Dear colleague,

Holding an electrode of positive capacitance at fixed potential, instead of at fixed charge, leaves the forces in a given state unchanged and lowers the matrix of force constants by a term of rank one. I derive both statements below, draw their consequences for vibrational frequencies and for the capacitance, and then put in numbers for a model of CO on Pt(111).

## Premises and conventions

**1. The cell.** The surface is periodic, with a cell of area $A$, and all cells move in phase. The nuclei are classical. Their displacements $x=(x_1,\dots,x_d)$ are linear combinations of Cartesian displacements, so the mass matrix $M$ is constant. The electrode and its adsorbates hold $N$ electrons per cell, and $N$, being an average over many cells, is continuous. With $e>0$ the elementary charge and $N_0$ the electron number of the neutral electrode, the charge per cell is

$$Q=-e\,(N-N_0).$$

The environment, an electrolyte or a counter electrode, carries the charge $-Q$.

**2. The energy.** $E(x,N)$ is the energy per cell, including nuclear repulsion and the environment, when electrons and environment are in equilibrium at the given $x$ and $N$. For a thermal environment it is the free energy at fixed temperature. I take $E$ to be twice continuously differentiable. No other property of the Hamiltonian is used, so it may contain scalar-relativistic and spin–orbit terms. Subscripts on energies denote partial derivatives: $E_i=\partial E/\partial x_i$ at fixed $N$, and $E_N=\partial E/\partial N$ at fixed $x$.

**3. The potential.** Electron energies are measured from an electron at rest in the field-free region of the environment. The work function $\Phi$, which is an energy, and the electrode potential $U$, which is a voltage, are

$$\Phi=-E_N,\qquad U=\frac{\Phi}{e}. \tag{1}$$

Your choice of reference electrode adds a constant to $U$. This adds to $E$ a term linear in $N$ and changes none of its second derivatives.

**4. The capacitance.** $C$ is the differential capacitance of one cell with the nuclei clamped. Since $\partial/\partial Q=-(1/e)\,\partial/\partial N$, equation (1) gives

$$\frac1C=\left(\frac{\partial U}{\partial Q}\right)_x=\frac{E_{NN}}{e^2}. \tag{2}$$

I assume that $C$ is positive and finite.

**5. The reservoir.** Your potentiostat is a reservoir of electrons with chemical potential $\mu=-eU_s$, where $U_s$ is the potential you set. The electrode is in equilibrium with it at every geometry. In a later section I replace this premise by a connection of finite resistance.

## The force

Taking $N$ electrons from the reservoir lowers its energy by $\mu N$. Up to a constant, the energy of cell and reservoir together is therefore $E-\mu N$. By premise 5 the electron number takes the value $\bar N$ at which this is stationary:

$$E_N(x,\bar N)=\mu. \tag{3}$$

By (1), this says $U=U_s$. Because $E_{NN}>0$, the stationary point is a local minimum in $N$. A negative $E_{NN}$ would make it a maximum, so premise 4 expresses stability against the exchange of charge at clamped nuclei. Because $E_{NN}\neq0$, the implicit function theorem gives a locally unique, continuously differentiable solution $\bar N(x,\mu)$. The nuclei then move on the surface

$$\Omega(x,\mu)=E\big(x,\bar N(x,\mu)\big)-\mu\,\bar N(x,\mu). \tag{4}$$

Differentiate (4) with respect to $x_i$ at fixed $\mu$. The coordinate enters directly and through $\bar N$, so the chain rule gives

$$\Omega_i=E_i+(E_N-\mu)\,\frac{\partial\bar N}{\partial x_i}.$$

The bracket vanishes by (3), and the force is

$$F_i=-\Omega_i(x,\mu)=-E_i(x,N)\Big|_{N=\bar N(x,\mu)}. \tag{5}$$

The same cancellation in the derivative with respect to $\mu$ gives $\Omega_\mu=-\bar N$.

Equation (5) is the first result: the force at fixed potential equals the force at fixed charge **in the same state**, meaning the same geometry and the same electron number. In particular, a geometry in equilibrium at a given $\mu$ is also in equilibrium at the fixed electron number $\bar N$ that belongs to it.

## The Hessian

Start from one state and displace the nuclei, once at fixed $N$ and once at fixed $\mu$. The two paths arrive at different electron numbers, and we need that difference to first order. Equation (3) holds at every $x$, so its derivative with respect to $x_j$ at fixed $\mu$ vanishes:

$$E_{Nj}+E_{NN}\frac{\partial\bar N}{\partial x_j}=0,\qquad
\frac{\partial\bar N}{\partial x_j}=-\frac{E_{jN}}{E_{NN}}. \tag{6}$$

The mixed derivatives commute by premise 2. Now differentiate $\Omega_i=E_i(x,\bar N)$ with respect to $x_j$ and insert (6):

$$\Omega_{ij}=E_{ij}+E_{iN}\frac{\partial\bar N}{\partial x_j}
=E_{ij}-\frac{E_{iN}E_{jN}}{E_{NN}}. \tag{7}$$

The response of $\bar N$ survives here because it multiplies $E_{iN}$, which no stationarity condition sets to zero.

To write (7) in electrical quantities, define the slope of the potential at fixed charge,

$$g_i=\left(\frac{\partial U}{\partial x_i}\right)_N=\frac1e\left(\frac{\partial\Phi}{\partial x_i}\right)_N=-\frac{E_{iN}}{e}. \tag{8}$$

Call the two Hessians $K^Q_{ij}=E_{ij}$ and $K^U_{ij}=\Omega_{ij}$. Substituting $E_{iN}=-eg_i$ and $E_{NN}=e^2/C$ in (7) gives the second result:

$$\boxed{\,K^U_{ij}=K^Q_{ij}-C\,g_ig_j
=K^Q_{ij}-\frac{C}{e^2}\left(\frac{\partial\Phi}{\partial x_i}\right)_N\left(\frac{\partial\Phi}{\partial x_j}\right)_N\,} \tag{9}$$

Equations (5) and (9) rest on premises 1 to 5 and hold whether or not the forces vanish. The quantities $C$ and $g$ may depend on geometry and charge; they are evaluated in the state in which the Hessians are compared.

Along any displacement pattern $v$,

$$v^TK^Uv=v^TK^Qv-C\,(g^Tv)^2. \tag{10}$$

Since $C>0$, a pattern that changes the work function to first order is softer at fixed potential. A pattern with $g^Tv=0$ has the same curvature under both conditions.

You can recover the sign and the factor from an energy balance. A small displacement $\delta x$ at fixed charge moves the potential away from $U_s$ by $\delta U=g^T\delta x$. If a charge $\delta Q$ is then allowed to flow, $E-\mu N$ changes to second order by $\delta U\,\delta Q+\delta Q^2/(2C)$. This is smallest at $\delta Q=-C\,\delta U$, where it equals $-\tfrac12C\,\delta U^2$. That is the difference between the two harmonic energies that (10) predicts.

## Obtaining the slope and the capacitance

The mixed derivative $E_{iN}$ can be read in either order. Read as the change of the force with charge, it gives the first relation below. Multiplying by $(\partial Q/\partial U)_x=C$ gives the second, and multiplying (6) by $-e$ gives the third:

$$\left(\frac{\partial F_i}{\partial Q}\right)_x=-g_i,\qquad
\left(\frac{\partial F_i}{\partial U}\right)_x=-Cg_i,\qquad
\left(\frac{\partial Q}{\partial x_i}\right)_U=-Cg_i. \tag{11}$$

The force per volt on a clamped nucleus thus equals the charge that flows through your circuit per unit displacement of that nucleus.

For an analytic calculation, let $E$ be the stationary value of a smooth function $\mathcal E(\kappa;x,N)$ with respect to parameters $\kappa$. These comprise orbital coefficients, occupations, the polarisation of the environment and the Lagrange multipliers of any constraints. Assume that the matrix $\mathcal E_{\kappa\kappa}$ is nonsingular. Since $\mathcal E_\kappa=0$, the cancellation that led to (5) gives $E_i=\mathcal E_i$ and $E_N=\mathcal E_N$. Differentiating these three equations with respect to $N$, with $\kappa'=\partial\kappa/\partial N$, yields

$$\mathcal E_{\kappa\kappa}\,\kappa'=-\mathcal E_{\kappa N},\qquad
E_{iN}=\mathcal E_{iN}+\mathcal E_{i\kappa}\,\kappa',\qquad
E_{NN}=\mathcal E_{NN}+\mathcal E_{N\kappa}\,\kappa'.$$

One additional linear response equation therefore supplies $C$ and every component of $g$, and converts a fixed-charge Hessian into the fixed-potential one.

## Normal modes

From here on, let the state be an equilibrium, measure $x$ from it, and take $K^Q$ to be positive definite. The fixed-charge modes $v_a$ and their couplings $\gamma_a$ to the potential are defined by

$$K^Qv_a=\omega_a^2Mv_a,\qquad v_a^TMv_b=\delta_{ab},\qquad \gamma_a=g^Tv_a.$$

In this basis $M$ is the unit matrix and, by (9), $K^U$ has the elements $\omega_a^2\delta_{ab}-C\gamma_a\gamma_b$. Denote its eigenvalues by $\tilde\omega_a^2$. For an invertible matrix $D$, the matrix determinant lemma states that $\det(D-C\gamma\gamma^T)=(1-C\gamma^TD^{-1}\gamma)\det D$. Choosing $D$ diagonal with the elements $\omega_a^2-\lambda$ gives

$$\prod_a\frac{\tilde\omega_a^2-\lambda}{\omega_a^2-\lambda}=1-f(\lambda),\qquad
f(\lambda)=C\sum_a\frac{\gamma_a^2}{\omega_a^2-\lambda}. \tag{12}$$

A mode with $\gamma_a=0$ remains an eigenvector and keeps its frequency. Within a degenerate set we can rotate the basis so that at most one member has $\gamma_a\ne0$. The remaining $p$ coupled modes then have distinct frequencies, which I number in ascending order. Their fixed-potential eigenvalues solve $f(\lambda)=1$.

Each term of $f$ increases with $\lambda$ wherever it is finite. Below the lowest pole, $f$ rises from $0$ to $+\infty$, and between neighbouring poles it rises from $-\infty$ to $+\infty$. Each of these $p$ intervals contains one root, which accounts for all coupled modes:

$$\tilde\omega_1^2<\omega_1^2<\tilde\omega_2^2<\omega_2^2<\dots<\tilde\omega_p^2<\omega_p^2. \tag{13}$$

Every coupled mode moves down, and none passes the fixed-charge frequency of the coupled mode below it.

To obtain the shift to first order in the correction, multiply $f(\lambda)=1$ by $\omega_a^2-\lambda$:

$$\omega_a^2-\lambda=C\gamma_a^2+(\omega_a^2-\lambda)\,C\sum_{b\ne a}\frac{\gamma_b^2}{\omega_b^2-\lambda}.$$

For the root that tends to $\omega_a^2$ as $C\to0$, the last term is of second order in $C$. Dropping it and expanding the square root gives

$$\tilde\omega_a-\omega_a\simeq-\frac{C\gamma_a^2}{2\omega_a}. \tag{14}$$

## The capacitance with relaxed nuclei

If you charge the electrode slowly, the nuclei follow and the forces stay zero. By the first relation in (11), this requires $K^Q\,dx=-g\,dQ$. The potential changes by $dU=dQ/C+g^Tdx$. Eliminating $dx$ gives the relaxed capacitance $C_r=dQ/dU$ and the displacement per volt:

$$\frac1{C_r}=\frac1C-g^T(K^Q)^{-1}g,\qquad
\frac{dx}{dU}=-C_r\,(K^Q)^{-1}g. \tag{15}$$

The mode expansion of the inverse Hessian is $(K^Q)^{-1}=\sum_av_av_a^T/\omega_a^2$, so $f(0)=C\,g^T(K^Q)^{-1}g=1-C/C_r$. Setting $\lambda=0$ in (12) then gives

$$\prod_a\frac{\tilde\omega_a^2}{\omega_a^2}=\frac{C}{C_r}. \tag{16}$$

By (13), at most one eigenvalue can reach zero or become negative. Hence $K^U$ is positive definite if and only if $C\,g^T(K^Q)^{-1}g<1$, and in that case $C_r\ge C$. As this product approaches 1 from below, the lowest coupled frequency at fixed potential goes to zero and $C_r$ diverges.

## Dependence on the size of the cell

Let the basic cell contain one molecule, with one coordinate of slope $g$, and build a supercell from $L$ such cells. Uniform charging requires $L$ times the charge for the same change of potential, so the supercell has the capacitance $LC$. Translational symmetry gives all $L$ molecules the same slope. Moving them together must reproduce $g$, so each has the slope $g/L$. By (9), every element of the $L\times L$ Hessian is then lowered by

$$LC\left(\frac gL\right)^2=\frac{Cg^2}{L}.$$

This correction has the eigenvalue $Cg^2$ for the in-phase pattern and the eigenvalue zero for every pattern whose displacements sum to zero. The softening of the in-phase vibration is therefore independent of the supercell, whereas that of a single molecule moving among fixed neighbours falls as $1/L$.

## A connection of finite resistance

Now replace premise 5 by Ohm's law, $R\,\dot Q=U_s-U$, where $R$ is the resistance between one cell and the source. Premise 2 is kept, so $K^Q$, $C$ and $g$ do not depend on frequency. For small deviations from equilibrium, (2), (8) and (11) give

$$M\ddot x=-K^Qx-g\,\delta Q,\qquad
R\,\delta\dot Q=-g^Tx-\frac{\delta Q}{C}.$$

For motion proportional to $e^{-i\omega t}$, the second equation gives $\delta Q=-C\,g^Tx/(1-i\omega\tau)$, with $\tau=RC$. Inserting this in the first shows that the restoring force is $-K(\omega)\,x$, where

$$K(\omega)=K^Q-\frac{C\,gg^T}{1-i\omega\tau},\qquad
\operatorname{Re}K(\omega)=K^Q-\frac{C\,gg^T}{1+\omega^2\tau^2}. \tag{17}$$

The second form holds for real $\omega$. The stiffness tends to $K^U$ for $\omega\tau\to0$ and to $K^Q$ for $\omega\tau\to\infty$. Which Hessian governs a vibration you observe under potential control is thus decided by $\omega\tau$, and the fraction of the softening that acts at the frequency $\omega$ is $1/(1+\omega^2\tau^2)$.

## Numbers for a model of CO on Pt(111)

The model has one CO molecule per cell, standing upright with its carbon end on a rigid Pt(111) surface. Let $x_1$ be the extension of the C–O bond and $x_2$ that of the Pt–C bond. I take

$$E=\tfrac12k_1x_1^2+\tfrac12k_2x_2^2+(U_0+g_1x_1+g_2x_2)\,Q+\frac{Q^2}{2C},\qquad C=c_sA.$$

The following parameters are assumed, so the results belong to the model and are not data for the real surface.

| Assumed parameter | Value |
|---|---|
| Area per molecule $A$ | 0.1 nm² |
| Capacitance per area $c_s$ | 0.1 F/m² |
| C–O force constant $k_1$ | 1600 N/m |
| Pt–C force constant $k_2$ | 400 N/m |
| Slope $g_1$ | 5 V/Å |
| Slope $g_2$ | −2 V/Å |

The masses are given as 12 amu for carbon and 16 amu for oxygen. For $eU_0$ I use the compiled work function of Pt(111), 5.91 eV (Tran 2019), assuming that the undisplaced layer and the environment add no offset. This value locates the uncharged state on the potential scale and enters no second derivative.

Since $-\mu N=eU_sN_0-U_sQ$, condition (3) gives $Q=C\,(U_s-U_0-g_1x_1-g_2x_2)$, and (4) becomes

$$\Omega=\tfrac12k_1x_1^2+\tfrac12k_2x_2^2-\tfrac12C\,(U_s-U_0-g_1x_1-g_2x_2)^2+eU_sN_0.$$

At $U_s=U_0$, the state with $x=0$ and $Q=0$ is an equilibrium under both conditions. Differentiating $E$ and $\Omega$ twice gives, in agreement with (9),

$$K^Q=\begin{pmatrix}k_1&0\\0&k_2\end{pmatrix},\qquad
K^U=\begin{pmatrix}k_1-Cg_1^2&-Cg_1g_2\\-Cg_1g_2&k_2-Cg_2^2\end{pmatrix}.$$

The cell capacitance is 1.00 × 10⁻²⁰ F. By (11), stretching the C–O bond at fixed potential draws 0.312 electrons per ångström into each cell. The C–O force constant drops by 25 N/m and the Pt–C force constant by 4 N/m, and an off-diagonal element of 10 N/m appears.

The carbon atom moves by $x_2$ and the oxygen atom by $x_1+x_2$, so the kinetic energy is $\tfrac12m_{\rm C}\dot x_2^2+\tfrac12m_{\rm O}(\dot x_1+\dot x_2)^2$. For either Hessian, $\det(K-\omega^2M)=0$ then reads

$$m_{\rm C}m_{\rm O}\,\omega^4-\big[(m_{\rm C}+m_{\rm O})K_{11}+m_{\rm O}(K_{22}-2K_{12})\big]\omega^2+K_{11}K_{22}-K_{12}^2=0.$$

The first row of the fixed-charge eigenvalue equation gives the ratio $\rho_a=x_2/x_1$ in mode $a$, and the normalisation of the mode gives its coupling:

$$\rho_a=\frac{k_1}{m_{\rm O}\omega_a^2}-1,\qquad
\gamma_a^2=\frac{(g_1+g_2\rho_a)^2}{m_{\rm O}(1+\rho_a)^2+m_{\rm C}\rho_a^2}.$$

The upper mode stores the fraction $k_1/(k_1+k_2\rho_a^2)$ = 0.916 of its potential energy in the C–O bond, so I call it the CO stretch. The table lists wavenumbers $\omega/(2\pi c)$ in cm⁻¹, with $c$ the speed of light.

| Mode | From $K^Q$ | From $K^U$ | Shift | Shift from (14) |
|---|---|---|---|---|
| Pt–CO stretch | 472.4 | 471.5 | -0.86 | -0.84 |
| CO stretch | 2074.3 | 2051.3 | -23.03 | -22.91 |

Both modes move down, in the order required by (13). The product of the squared frequency ratios is 0.9744, equal to $C/C_r$ as (16) demands. The layer is therefore stable at fixed potential, and nuclear relaxation raises its capacitance by 2.63 per cent. By (15), the C–O bond length changes with potential at the rate −0.321 pm/V.

How far would the modes soften if the capacitance were larger? The plot shows both fixed-potential wavenumbers against $c_s$, with the area, force constants, slopes and masses unchanged, together with the first-order result (14), which is accurate at the assumed 0.1 F/m² but underestimates the softening at large $c_s$. The upper mode stays above the fixed-charge wavenumber of the lower one, as (13) requires, while the lower mode falls to zero at $c_s$ = 3.90 F/m², where $C_r$ diverges and the layer loses its stability at fixed potential.

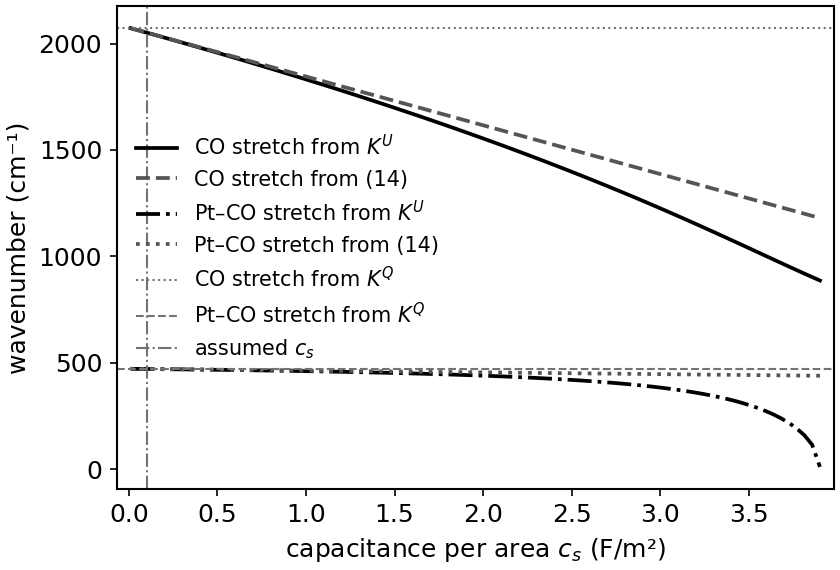

Finally, connect the layer through an assumed resistance of $RA$ = 1 Ω cm². Then $\tau$ = 1.00 × 10⁻⁵ s, and at the fixed-charge CO stretch frequency $\omega\tau$ = 3.91 × 10⁹. The fraction of the softening that acts in (17) is 6.55 × 10⁻²⁰; raising it to one half would require $RA$ = 2.56 × 10⁻¹⁰ Ω cm². With the assumed connection, you would find the CO stretch of this model at its fixed-charge wavenumber, 2074.3 cm⁻¹. The fixed-potential value, 2051.3 cm⁻¹, is reached in the limit $\omega\tau\to0$, in which the charge follows the vibration.

With best regards